Dear colleague,

The local-field factor in Smakula's relation rests on the assumption that the transition charge of the centre lies wholly inside its cavity. I show below where that assumption enters, drop it, and evaluate the change for a model F centre in KCl. In that model the factor moves toward 1, and the oscillator strength that you extract from a given band goes up.

\paragraph{The cavity factors.}
I use SI units. The host is a transparent, non-magnetic continuum with a local, frequency-independent relative permittivity $\varepsilon=n^2>1$, and it fills the region $r>a$. Cavity and centre are small compared with the wavelength, so the light acts as a uniform macroscopic field $E$ along $z$ and electrostatics applies. The non-resonant response of the occupant is a point polarizability at the origin, of polarizability volume $\alpha\ge0$. Its induced dipole is $4\pi\varepsilon_0\alpha LE$, where $LE$ is the field at the origin from all sources other than the occupant. With $\theta$ measured from the $z$ axis, the potentials inside and outside are
\begin{equation}
\phi_{\rm in}=\Big(-LEr+\frac{\alpha LE}{r^2}\Big)\cos\theta,\qquad
\phi_{\rm out}=\Big(-Er+\frac{B}{r^2}\Big)\cos\theta .
\end{equation}
Continuity of the potential and of the normal displacement at $r=a$ requires
\begin{equation}\label{eq:match}
B=\alpha LE-(L-1)Ea^3,\qquad
LE\Big(1+\frac{2\alpha}{a^3}\Big)=\varepsilon\Big(E+\frac{2B}{a^3}\Big).
\end{equation}
Eliminating $B$ gives
\begin{equation}\label{eq:L}
L=\frac{3\varepsilon}{2\varepsilon+1}\,\frac{1}{1-g\alpha},\qquad
g=\frac{2(\varepsilon-1)}{(2\varepsilon+1)a^3},
\end{equation}
where $g$ is the reaction-field factor. I take $g\alpha<1$, so that $L>1$. The empty cavity, $\alpha=0$, has $L_{\rm e}=3\varepsilon/(2\varepsilon+1)$. For $\alpha/a^3=(\varepsilon-1)/(\varepsilon+2)$ the coefficient $B$ vanishes. The host is then uniformly polarized, as around Lorentz's virtual cavity, and $L$ equals $L_{\rm L}=(\varepsilon+2)/3$.

\paragraph{Where the assumption enters.}
Consider a transition from an $s$ state to a $p_z$ state at angular frequency $\omega_0$. The states and the frequency are those of the centre in the crystal, and I hold them fixed. Write the real transition charge density as $\rho=\rho_1(r)\cos\theta$, including any dipole that the transition induces directly in the polarizability $\alpha$. The transition dipole and the coupling to the light are
\begin{equation}\label{eq:V}
\mu=\int\rho\,z\,d^3r,\qquad V=\int\rho\,\phi\,d^3r .
\end{equation}
Since interactions within the occupant are already counted in $\rho$, the potential $\phi$ is $\phi_{\rm in}$ or $\phi_{\rm out}$ with the occupant's own term $\alpha LE\cos\theta/r^2$ removed. Inside the cavity this leaves $\phi=-LEz$. If $\rho$ vanishes for $r>a$, then
\begin{equation}\label{eq:confined}
V=-L\mu E .
\end{equation}
This is the step that uses the assumption. The dipole need not be a point: any such density confined to the cavity gives the same result.

For a weak field $E\cos\omega t$, the golden rule gives the absorption rate $(\pi/2\hbar)V^2\delta(\hbar\omega-\hbar\omega_0)$. Multiplying by $\hbar\omega$ and dividing by the intensity $n\varepsilon_0cE^2/2$ gives the cross-section. Define the oscillator strength as $f=2m\omega_0\mu^2/(\hbar e^2)$, with $m$ the free-electron mass and $e$ the elementary charge. For dilute centres of number density $N$, which produce an absorption coefficient $K$,
\begin{equation}\label{eq:smakula}
Nf=\frac{2\varepsilon_0mc}{\pi\hbar e^2}\,\frac{n}{L^2}\int K\,d(\hbar\omega).
\end{equation}
With $L=L_{\rm L}$ the factor $n/L^2$ is $9n/(n^2+2)^2$, which is Smakula's form. In emission the density of modes scales as $n^3$ and the squared field per photon as $n^{-2}$. The electric-dipole rate is therefore $\Gamma=nL^2\Gamma_0$, where $\Gamma_0$ is the vacuum rate for the same $\mu$ and $\omega_0$.

\paragraph{Dropping it.}
Now let $\rho$ extend into the host, which keeps its permittivity $\varepsilon$ there. The first of Eqs.~(\ref{eq:match}) gives
\begin{equation}\label{eq:phi}
\phi=-Ez\Big[1+(L-1)\frac{a^3}{r^3}\Big]\qquad(r>a).
\end{equation}
The term in $L-1$ comes from the bound charge on the cavity wall, whose field is uniform inside and dipolar outside. Both integrals in Eq.~(\ref{eq:V}) contain the same angular factor $4\pi/3$, so their ratio is a radial average:
\begin{equation}\label{eq:Leff}
V=-L_{\rm eff}\,\mu E,\qquad L_{\rm eff}=L-(L-1)\eta,
\end{equation}
\begin{equation}\label{eq:eta}
\eta=\frac{\int_a^\infty\rho_1(r)\,(r^3-a^3)\,dr}{\int_0^\infty\rho_1(r)\,r^3\,dr}.
\end{equation}
If $\rho_1$ keeps one sign, then $0\le\eta\le1$ and $1\le L_{\rm eff}\le L$. Absorption and emission both depend on $V^2$, so $L_{\rm eff}$ replaces $L$ in Eq.~(\ref{eq:smakula}) and in $\Gamma$.

Let $f_0$ be the strength that you obtain from a measured band area and a known $N$ by using $L$. The corrected strength $f$ follows from
\begin{equation}\label{eq:ratio}
\frac{f}{f_0}=\Big(\frac{L}{L_{\rm eff}}\Big)^2
=1+2\Big(1-\frac1L\Big)\eta+O(\eta^2).
\end{equation}
The term linear in $\eta$ is the first correction. For the same pair of states, the emission rate is divided by the ratio $(L/L_{\rm eff})^2$.

\paragraph{A model for the centre.}
I assume one electron of mass $m$ in an isotropic harmonic well. With $b=\sqrt{\hbar/(m\omega_0)}$ its states are
\begin{equation}
\psi_s=(\pi b^2)^{-3/4}\exp\Big(-\frac{r^2}{2b^2}\Big),\qquad
\psi_p=\sqrt2\,\frac{z}{b}\,\psi_s .
\end{equation}
Then $\rho=-e\psi_s\psi_p$, $\mu=-eb/\sqrt2$ and $f=1$. Since $\rho_1\propto r\exp(-r^2/b^2)$, Eq.~(\ref{eq:eta}) with $u=r/b$ and $x=a/b$ becomes
\begin{equation}\label{eq:etax}
\eta=\frac{8}{3\sqrt\pi}\int_x^\infty u\,(u^3-x^3)\exp(-u^2)\,du
={\rm erfc}\,x+\frac{2x}{\sqrt\pi}\exp(-x^2).
\end{equation}

This equals the probability of finding the ground-state electron outside the cavity. The reason is that $\rho\propto\partial\psi_s^2/\partial z$, so an integration by parts makes $V$ proportional to the $z$ component of the field averaged over the ground state. The dipolar field averages to zero on each sphere with $r>a$. The electron thus feels $LE$ inside and, on average, $E$ outside, which gives $L_{\rm eff}=(1-\eta)L+\eta$ again. A compact centre, $x\to\infty$, recovers Eq.~(\ref{eq:L}). A diffuse one, $x\to0$, has $1-\eta\simeq4x^3/(3\sqrt\pi)$, and its factor tends to 1 for either cavity.

\paragraph{The size in KCl.}
For $\varepsilon$ I take the high-frequency dielectric constant 2.2 (compiled value, Pishtshev 2010). It gives $n=1.48$, $L_{\rm e}=1.22$ and $L_{\rm L}=1.40$. The rock-salt lattice constant is $d=6.29$~\AA{} (compiled value at 300~K, Wikipedia). I assume a transition energy $\hbar\omega_0=2.3$~eV, for which $b=1.82$~\AA{} and the wavelength in the crystal is 363~nm.

The cavity radius is also assumed, and I use three choices: a sphere with the mean volume per ion, $d^3/8$; a sphere with the volume per formula unit, $d^3/4$; and the nearest-neighbour distance $d/2$. The oscillator has no non-resonant polarizability, so the empty cavity is its own case. For the Lorentz entries I assign the same $\rho$ to an occupant with $\alpha/a^3=(\varepsilon-1)/(\varepsilon+2)$. The following results belong to this model; the ratios $f/f_0$ come from the unexpanded form of Eq.~(\ref{eq:ratio}).

\begin{center}
\begin{tabular}{lcccccc}
\hline
 & & & \multicolumn{2}{c}{Empty cavity} & \multicolumn{2}{c}{Lorentz} \\
Cavity & $a$ (\AA) & $\eta$ & $L_{\rm eff}$ & $f/f_0$ & $L_{\rm eff}$ & $f/f_0$ \\
\hline
Volume $d^3/8$ & 1.95 & 0.51 & 1.11 & 1.22 & 1.19 & 1.37 \\
Volume $d^3/4$ & 2.46 & 0.30 & 1.16 & 1.12 & 1.28 & 1.20 \\
Radius $d/2$ & 3.15 & 0.11 & 1.20 & 1.04 & 1.35 & 1.07 \\
\hline
\end{tabular}
\end{center}

For the middle radius, the first correction raises the extracted strength by 11\% with the empty cavity and by 17\% with the Lorentz factor. The unexpanded ratio gives 12\% and 20\%. For comparison, changing from $L_{\rm L}$ to $L_{\rm e}$ while keeping the confinement assumption raises $f_0$ by 31\%. The correction for the escaped charge is smaller than this at the middle radius, but in the Lorentz case it exceeds it at the smallest radius.

How strongly does the correction depend on the assumed radius? The plot shows $f/f_0$ against $a$ for both cavities at $\varepsilon=2.2$ and $\hbar\omega_0=2.3$~eV, with the table entries as points and a horizontal line at $(L_{\rm L}/L_{\rm e})^2=1.31$ for the change from $L_{\rm L}$ to $L_{\rm e}$. The ratio falls steadily toward 1 as the cavity grows; the first-order form is close to it at large radii but underestimates it at small ones, where most of the electron lies outside.

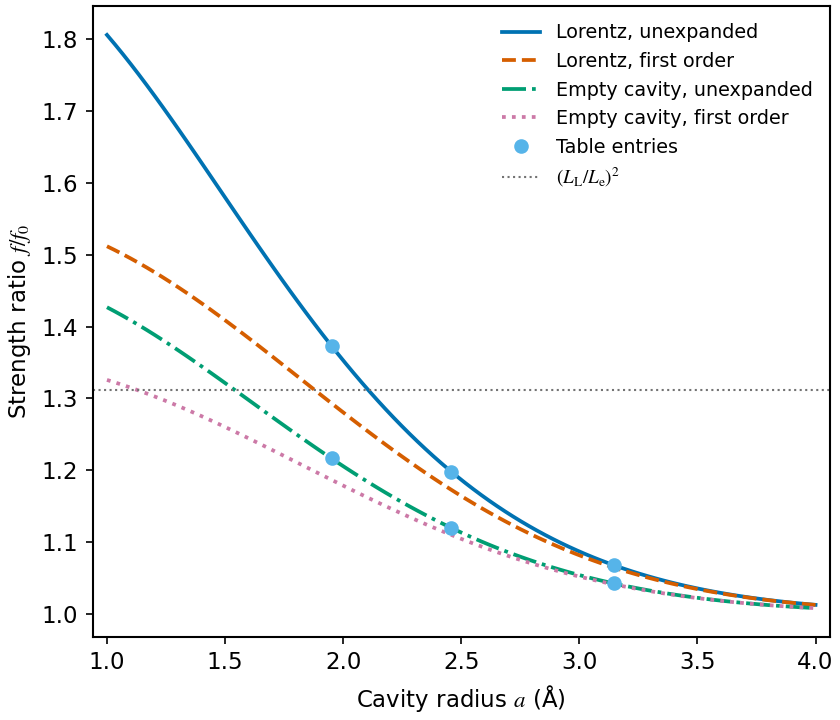

Suppose finally that your sample contained the model centre, with $f=1$ in an empty cavity of the middle radius, and that you analysed its band with Smakula's form of Eq.~(\ref{eq:smakula}). You would report a strength of $(L_{\rm eff}/L_{\rm L})^2=0.68$. Of this, a factor 0.76 would come from the choice of cavity and a factor 0.89 from the part of the electron that lies outside it.

With best regards